\section*{Problem}

Silane is mixed into a dilute F/He stream at the inlet of a flow tube. Fluorine atoms remove hydrogen in two successive steps,
\begin{equation}
\mathrm{SiH_4}+\mathrm{F}\stackrel{k_1}{\longrightarrow}\mathrm{SiH_3}+\mathrm{HF},
\qquad
\mathrm{SiH_3}+\mathrm{F}\stackrel{k_2}{\longrightarrow}\mathrm{SiH_2}+\mathrm{HF}.
\end{equation}
The model has these premises: mixing at the inlet is complete, the flow is steady plug flow at constant temperature and pressure, no SiH$_3$ enters the tube, and no other reaction or wall process forms or removes SiH$_4$ or SiH$_3$. The F density may vary along the tube in any way.

The readings below were made for this exercise and rounded as data are. Their errors are independent, and the last column gives relative standard uncertainties. The inlet density $n_0$ refers to the mixed gas with the F source off. The exposure $\Phi_p$ is the time integral of the F density from the inlet to a downstream port $p$. The SiH$_3$ density passes through its maximum upstream of this port.

\begin{center}
\begin{tabular}{llll}
Quantity & Symbol & Value & Uncertainty \\ \hline
SiH$_4$ at inlet & $n_0$ & $2.00 \times 10^{12}\ \mathrm{cm^{-3}}$ & $2\,\%$ \\
SiH$_3$ at its maximum & $n_{B,\max}$ & $5.7 \times 10^{11}\ \mathrm{cm^{-3}}$ & $4\,\%$ \\
SiH$_4$ at port & $n_{A,p}$ & $4.5 \times 10^{11}\ \mathrm{cm^{-3}}$ & $3\,\%$ \\
SiH$_3$ at port & $n_{B,p}$ & $4.4 \times 10^{11}\ \mathrm{cm^{-3}}$ & $4\,\%$ \\
F exposure at port & $\Phi_p$ & $1.00 \times 10^{10}\ \mathrm{s\,cm^{-3}}$ & $5\,\%$
\end{tabular}
\end{center}

(a) Derive the peak SiH$_3$ yield as a function of $r=k_2/k_1$.
(b) Infer $r$, $k_1$ and $k_2$ from all readings except $n_{B,p}$.
(c) Propagate the data errors to first order.
(d) Use $n_{B,p}$ to test the model.

\section*{Solution}

\subsection*{(a) Peak yield}

Follow one gas parcel for a time $t$ after the inlet. Let $a=[\mathrm{SiH_4}]/n_0$ and $b=[\mathrm{SiH_3}]/n_0$, and replace time by the dimensionless exposure
\begin{equation}
\theta(t)=k_1\int_0^t[\mathrm{F}](t')\,dt'.
\end{equation}
Both loss rates are proportional to the same F density, so it cancels from the equations in $\theta$:
\begin{equation}
\frac{da}{d\theta}=-a,\qquad \frac{db}{d\theta}=a-rb,\qquad a(0)=1,\quad b(0)=0.
\end{equation}
The first equation gives $a=e^{-\theta}$. Multiplying the second by $e^{r\theta}$ and integrating from zero gives, for $r\neq1$,
\begin{equation}
b(\theta)=\frac{e^{-\theta}-e^{-r\theta}}{r-1}.
\end{equation}
Its derivative is
\begin{equation}
\frac{db}{d\theta}=e^{-\theta}\,\frac{r e^{-(r-1)\theta}-1}{r-1}.
\end{equation}
This is positive below, and negative above, the single zero
\begin{equation}
\theta_*=\frac{\ln r}{r-1}.
\end{equation}
At the zero $a=rb$, so the peak yield $y=n_{B,\max}/n_0$ is
\begin{equation}
y=\frac{e^{-\theta_*}}{r}=r^{-1/(r-1)-1}=r^{-r/(r-1)}.
\end{equation}
For $r=1$ the solution is $b=\theta e^{-\theta}$, with $\theta_*=1$ and $y=1/e$, which is also the limit of the formula.

The history of the F density sets when the peak occurs, but not its height, provided that the exposure reaches $\theta_*$. If the total exposure is smaller, $b$ is still rising when the exposure ends, and its largest value is below $y$.

\subsection*{(b) Inferred parameters}

The logarithm of the peak yield has the derivative
\begin{equation}
\frac{d\ln y}{dr}=-\frac{r-1-\ln r}{(r-1)^2}.
\end{equation}
Since $\ln r<r-1$ for positive $r\neq1$, $y$ falls strictly as $r$ grows, from 1 for $r\to0$ to 0 for $r\to\infty$. Each yield between 0 and 1 therefore belongs to one ratio $r$.

The data give $y=0.285$. This is below $1/e=0.368$, so $r>1$. Solving
\begin{equation}
\frac{r\ln r}{r-1}=-\ln y
\end{equation}
numerically gives
\begin{equation}
r=1.61.
\end{equation}

The peak SiH$_3$ yield $y$ is plotted against the ratio $r=k_2/k_1$, on a logarithmic scale for $r$. The curve falls throughout, so the measured yield of 0.285 meets it only once, at $r=1.61$.

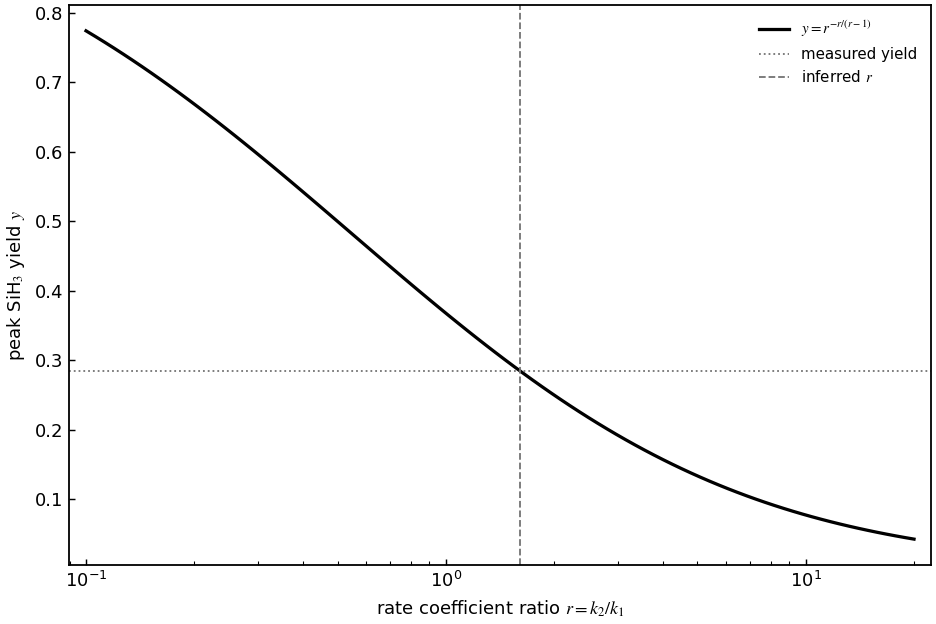

The SiH$_4$ decay at the port fixes the first rate coefficient. With $L=\ln(n_0/n_{A,p})=1.49$,
\begin{equation}
k_1=\frac{L}{\Phi_p}=1.49 \times 10^{-10}\ \mathrm{cm^3\,s^{-1}},
\end{equation}
and hence
\begin{equation}
k_2=rk_1=2.39 \times 10^{-10}\ \mathrm{cm^3\,s^{-1}}.
\end{equation}
The dimensionless exposure at the port is $L$. It exceeds $\theta_*=0.782$, which agrees with a maximum upstream of the port.

\subsection*{(c) Error propagation}

Define the positive sensitivity
\begin{equation}
S=-\frac{d\ln r}{d\ln y}=\frac{(r-1)^2}{r\,(r-1-\ln r)}=1.73.
\end{equation}
Let $\epsilon_0$, $\epsilon_B$, $\epsilon_A$ and $\epsilon_\Phi$ be the relative errors of $n_0$, $n_{B,\max}$, $n_{A,p}$ and $\Phi_p$. To first order,
\begin{equation}
\frac{\delta r}{r}=S(\epsilon_0-\epsilon_B),\qquad
\frac{\delta k_1}{k_1}=\frac{\epsilon_0-\epsilon_A}{L}-\epsilon_\Phi.
\end{equation}
Denote the corresponding standard uncertainties by $u_0$, $u_B$, $u_A$ and $u_\Phi$. Independence of the readings gives
\begin{equation}
\frac{\sigma_r}{r}=S\sqrt{u_0^2+u_B^2},\qquad
\frac{\sigma_{k_1}}{k_1}=\sqrt{\frac{u_0^2+u_A^2}{L^2}+u_\Phi^2}.
\end{equation}

The inferred $r$ and $k_1$ are not independent, because both contain $n_0$. For $k_2$ the errors must be added before they are squared:
\begin{equation}
\frac{\delta k_2}{k_2}=\left(S+\frac1L\right)\epsilon_0-S\epsilon_B-\frac{\epsilon_A}{L}-\epsilon_\Phi,
\end{equation}
\begin{equation}
\frac{\sigma_{k_2}}{k_2}=\sqrt{\left(S+\frac1L\right)^2u_0^2+S^2u_B^2+\frac{u_A^2}{L^2}+u_\Phi^2}.
\end{equation}
Treating $r$ and $k_1$ as independent would omit the positive term $2Su_0^2/L$ from the relative variance and understate the uncertainty of $k_2$.

\begin{center}
\begin{tabular}{lll}
Parameter & Value & Relative uncertainty \\ \hline
$r$ & $1.61$ & $7.7\,\%$ \\
$k_1$ & $1.49 \times 10^{-10}\ \mathrm{cm^3\,s^{-1}}$ & $5.6\,\%$ \\
$k_2$ & $2.39 \times 10^{-10}\ \mathrm{cm^3\,s^{-1}}$ & $10\,\%$
\end{tabular}
\end{center}

In absolute terms $\sigma_r=0.12$, so $r$ exceeds 1 by more than four standard uncertainties. The largest contribution to the variance of $k_2$ is $S^2u_B^2$, from the peak SiH$_3$ reading.

\subsection*{(d) Test with the unused reading}

The inferred parameters predict the SiH$_3$ density at the port:
\begin{equation}
n_{B,p}^{\mathrm{pred}}=n_0\,\frac{e^{-L}-e^{-rL}}{r-1}
=4.42 \times 10^{11}\ \mathrm{cm^{-3}}.
\end{equation}
The reading is $4.4 \times 10^{11}\ \mathrm{cm^{-3}}$. The difference is smaller than the standard uncertainty of the reading alone, so this reading is compatible with the two-step model and the inferred parameters.